Equal-areas rule for a steady transferred-electron domain, and its misuse with field-dependent diffusion

1. Statement

Premises. A one-dimensional n-type layer has permittivity ε and a uniform density n₀ of fixed, ionised donors. The mobile carriers are electrons of charge −q and density n > 0, which are neither created nor trapped. The symbol E denotes minus the x component of the electric field, so that a positive E drives electrons toward +x. The drift velocity v(E) is a continuous function of the local field, and the diffusion coefficient D(E) is positive and continuously differentiable. The electron flux is taken to be

Γ = n v(E) − D(E) ∂n/∂x.  (1)

A steady domain is a single hump of field that travels at constant speed u without change of shape. Far from it on both sides, E → ER, n → n₀ and ∂n/∂x → 0. Its peak field is Ed, and vR = v(ER) is the drift velocity outside it. Below, ∫[a, b] denotes the integral from a to b.

Result. Under these premises u = vR, and the peak field obeys

∫[ER, Ed] (v(E) − vR)/D(E) dE = 0.  (2)

If D is independent of field, it cancels and leaves the equal-areas rule

∫[ER, Ed] (v(E) − vR) dE = 0  (constant D).  (3)

In (3), the area that the curve v(E) encloses above the line v = vR equals the area that it encloses below that line.

Suppose that v − vR changes sign once above ER, from positive to negative, and that D falls with rising field. Then using (3) in place of (2) is wrong and overestimates the peak field. In the model layer of section 3 it gives 41.1 kV/cm instead of 21.6 kV/cm.

2. The working equation

Put ξ = x − ut, let a prime denote d/dξ, and define w = n/n₀ and λ = ε/(q n₀). With the sign convention above, Poisson's equation is ε ∂E/∂x = q(n − n₀), or

λE′ = w − 1.  (4)

Hence w = 1 at the peak, where E′ = 0, as well as far from the domain.

For a travelling profile the continuity equation ∂n/∂t + ∂Γ/∂x = 0 says that Γ − un is independent of ξ. Its value outside the domain is n₀(vR − u). Inserting (1) and dividing by n₀ gives

D w′ = w(v − u) + u − vR.  (5)

Introduce the function

F(w) = w − 1 − ln w.  (6)

Its derivative 1 − 1/w is negative for w < 1 and positive for w > 1, and F(1) = 0. Therefore F ≥ 0 for every positive density, with equality at w = 1 and nowhere else. Multiplying (5) by 1 − 1/w and using (4) yields

D F′ = λ(v − vR)E′ − (u − vR)(w − 1)²/w.  (7)

No step so far has required D to be constant.

3. The model layer

The example is a model of an In₀.₅₃Ga₀.₄₇As layer. All its parameters are assumed, and the numerical results belong to the model.

The velocity rises linearly from zero to an assumed peak vp = 2.4 × 10⁷ cm/s at an assumed threshold field Et = 3 kV/cm. The low-field mobility is thus μ = vp/Et = 8000 cm²/(V s). The velocity then falls linearly to an assumed value vs = 8 × 10⁶ cm/s at an assumed field Ev = 9 kV/cm, and stays at vs for higher fields. The diffusion coefficient is

D(E) = D₀/(1 + E/E₁),  (8)

with assumed values D₀ = 300 cm²/s and E₁ = 3 kV/cm. The assumed donor density is 2 × 10¹⁵ cm⁻³ and the assumed relative permittivity is 14.

The outside field is set to ER = 1.2 kV/cm, so that vR = μER = 9.60 × 10⁶ cm/s, which lies between vs and vp. Write Δ = vR − vs. The falling branch crosses the line v = vR at

Ec = Et + (Ev − Et)(vp − vR)/(vp − vs) = 8.40 kV/cm.

Between ER and Ev the curve and the line enclose two triangles. The one above the line has area A₊ and centroid field c₊, and the one below has area A₋ and centroid field c₋:

A₊ = (Ec − ER)(vp − vR)/2,  c₊ = (ER + Et + Ec)/3,
A₋ = (Ev − Ec)Δ/2,  c₋ = (Ec + 2Ev)/3.

The net area and its first moment are

A = ∫[ER, Ev] (v − vR) dE = A₊ − A₋ = 5.14 × 10¹⁰ V/s,
M = ∫[ER, Ev] E(v − vR) dE = A₊c₊ − A₋c₋ = 2.14 × 10¹⁴ V²/(cm s).

Above Ev the difference v − vR has the constant value −Δ.

4. A wrong attempt

The following argument is wrong, and so is its final number. It carries the constant-D reasoning over unchanged to the coefficient (8).

Integrate (7) between two positions a and b:

∫[a, b] D F′ dξ = λ ∫[E(a), E(b)] (v − vR) dE − (u − vR) ∫[a, b] (w − 1)²/w dξ.  (W1)

Treat the left side as the integral of a derivative:

∫[a, b] D F′ dξ = (DF) at b − (DF) at a.  (W2)

First let a and b lie far away on opposite sides of the domain. Then F = 0 at both ends, and the field integral vanishes because its limits coincide. The last integral in (W1) is positive, so

u = vR.  (W3)

Next move b to the peak, where F is again zero. Calling the peak field obtained in this way E*, one finds

∫[ER, E*] (v − vR) dE = 0.  (W4)

For the model layer this reads A − Δ(E* − Ev) = 0, so that

E* = Ev + A/Δ = 41.1 kV/cm  (wrong).  (W5)

5. The symptom

No positive electron density fits the claimed peak. To see this, insert the claimed speed u = vR into (7), divide by the local value of D, and integrate from far behind the domain to a point where the field is E. The density there must satisfy

F(w) = G(E),  where G(E) = λ ∫[ER, E] (v(s) − vR)/D(s) ds  (9)

and s is the field as integration variable. In the model 1/D is linear in the field, so for E ≥ Ev

G(E) = (λ/(D₀E₁)) {E₁A + M − (Δ/2)[(E + E₁)² − (Ev + E₁)²]}.  (10)

At E = E* the relation Δ(E* − Ev) = A reduces this to

G(E*) = (λ/(D₀E₁)) [M − A(E* + Ev)/2] = −4.61.

A peak requires w = 1 and hence G = 0. The value found is negative, whereas F cannot be negative for any w > 0. The claimed speed and the claimed peak field together contradict the equation from which they were drawn.

The sign does not depend on the particular model. Let v − vR change sign once, from positive to negative at Ec, and let D be strictly decreasing. Because of (W4), a constant may be subtracted from the weight 1/D without changing the integral:

G(E*) = λ ∫[ER, E*] (v − vR)[1/D(E) − 1/D(Ec)] dE.

Below Ec the first factor is positive and the bracket is negative. Above Ec both signs are reversed. The integrand is negative on both sides, and so G(E*) < 0.

6. The faulty line

The fault is in (W2). The derivative of DF is DF′ + F(dD/dE)E′, so integration by parts gives

∫[a, b] D F′ dξ = (DF) at b − (DF) at a − ∫[a, b] F (dD/dE) E′ dξ.  (11)

Line (W2) drops the last term, which is zero for constant D. Between the far rear and the peak, E′ and F are positive, so for a falling D the integrand keeps one sign and the term cannot vanish. Restoring it, with u = vR and F = G, replaces (W4) by

∫[ER, Ed] (v − vR) dE = −(1/λ) ∫[ER, Ed] G (dD/dE) dE.  (12)

For a falling D the right side is positive: the area above the line exceeds the area below it.

Over the whole domain the dropped term does cancel, because F = G(E) takes the same values on the rising and falling flanks. This is why (W3) is right although its derivation is faulty. Replacing D by a mean value does not repair (W4), since any constant cancels from (2) and returns (3).

7. The mended derivation

Divide (7) by D before integrating. With G defined as in (9), the chain rule gives G′ = λ(v − vR)E′/D. Thus, with no assumption about u,

(F − G)′ = −(u − vR)(w − 1)²/(wD).  (13)

Speed. Far from the domain on either side, w → 1 and E → ER, so F − G tends to zero at both ends. The factor (w − 1)²/(wD) is non-negative, and by (4) it is positive wherever the field varies. If u differed from vR, the difference F − G would change monotonically by a nonzero amount across the domain and could not return to zero. Hence u = vR.

Peak field. The right side of (13) now vanishes, so F(w) = G(E) throughout the domain. At the peak w = 1, which gives G(Ed) = 0. This is (2), and for constant D it is (3).

Direction of the error. Under the sign conditions of section 5, G rises from zero at ER to a positive maximum at Ec and decreases beyond it. Since G(E*) < 0, its zero lies between Ec and E*. Hence Ed < E*, as stated in section 1.

Existence in the model. For ER < E < Ed the function G is positive, and F(w) = G(E) has two roots. By (4), the root w > 1 forms the rear flank, where electrons accumulate and the field rises with ξ. The root w < 1 forms the depleted front flank. Position follows from dξ = λ dE/(w − 1).

Near w = 1 the leading term of F is (w − 1)²/2. At Ed the function G has a simple zero, so |w − 1| varies as √(Ed − E) and the two flanks join at a finite position. Near ER the leading term of G is λμ(E − ER)²/(2D(ER)). There E − ER decays exponentially with distance, over the length

ℓ = √(λD(ER)/μ) = 102 nm.

The two flanks therefore form a single hump that meets the conditions of section 1.

8. Size of the error

Setting (10) to zero gives, for E₁A + M > 0,

Ed = √[(Ev + E₁)² + 2(E₁A + M)/Δ] − E₁.  (14)

In the model layer Ed = 21.6 kV/cm, which exceeds Ev as (10) requires. The unchanged rule gives 41.1 kV/cm. It is too high by 19.5 kV/cm, or 91 % of the correct value.

At the correct peak the area below the line is A₋ + Δ(Ed − Ev), which is 0.40 times the area A₊ above it. The unbalanced area in (12) is A − Δ(Ed − Ev) = 3.13 × 10¹⁰ V/s.

The mended profile has a positive density everywhere. The maximum of G is G(Ec) = (λA₊/D₀)(1 + c₊/E₁) = 1.60. The two roots of F(w) = G(Ec) show that the density ranges from 0.0801 n₀ on the front flank to 3.99 n₀ on the rear flank.

The quantities n₀, ε and D₀ are absent from (14), so the error in the peak field depends on the shape of D(E) and not on its scale. The table varies the assumed E₁ at fixed v(E) and ER. The wrong value E* is the same in every row.

E₁ (kV/cm) | D(ER)/D(Ed) | Ed (kV/cm) | (E* − Ed)/Ed (%)
300 | 1.13 | 39.1 | 5.0
30 | 1.95 | 30.9 | 33
10 | 3.18 | 25.6 | 60
3 | 5.85 | 21.6 | 91

As E₁ → ∞ the coefficient D becomes constant, and (14) tends to Ev + A/Δ, the equal-areas value.

The peak field Ed from (14) is plotted against E₁ on a logarithmic axis, with v(E) and ER = 1.2 kV/cm held fixed. It rises steadily with E₁, passing through 21.6 kV/cm at the model value E₁ = 3 kV/cm, and stays below the equal-areas value E* = 41.1 kV/cm throughout. The two come close only when E₁ is much larger than the peak field, so that D varies little across the domain.

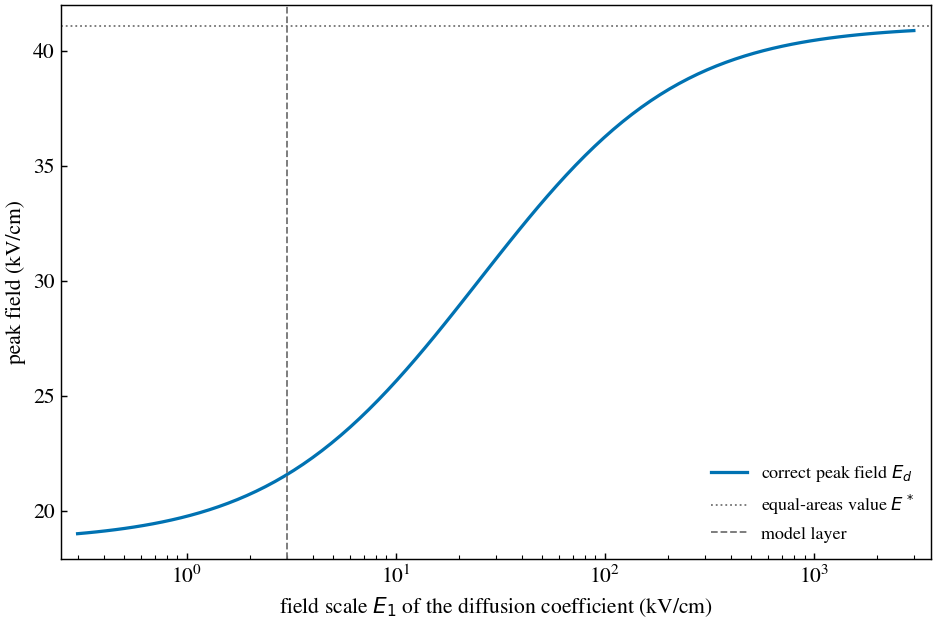

9. Role of the flux law

The equality u = vR rests on premise (1). If the flux is instead defined as Γ = nv − ∂(Dn)/∂x, the right side of (5) gains the term −w(dD/dE)E′. The right side of (13) then gains −λ(dD/dE)(E′)²/D. Integration over the whole domain gives

(u − vR) ∫[−∞, ∞] (w − 1)²/(wD) dξ = −λ ∫[−∞, ∞] (dD/dE)(E′)²/D dξ.

With this flux and a strictly decreasing D, any steady domain moves faster than vR. Equations (2) and (14) therefore belong to the flux (1). For constant D the two flux laws coincide, and both give u = vR and the equal-areas rule (3).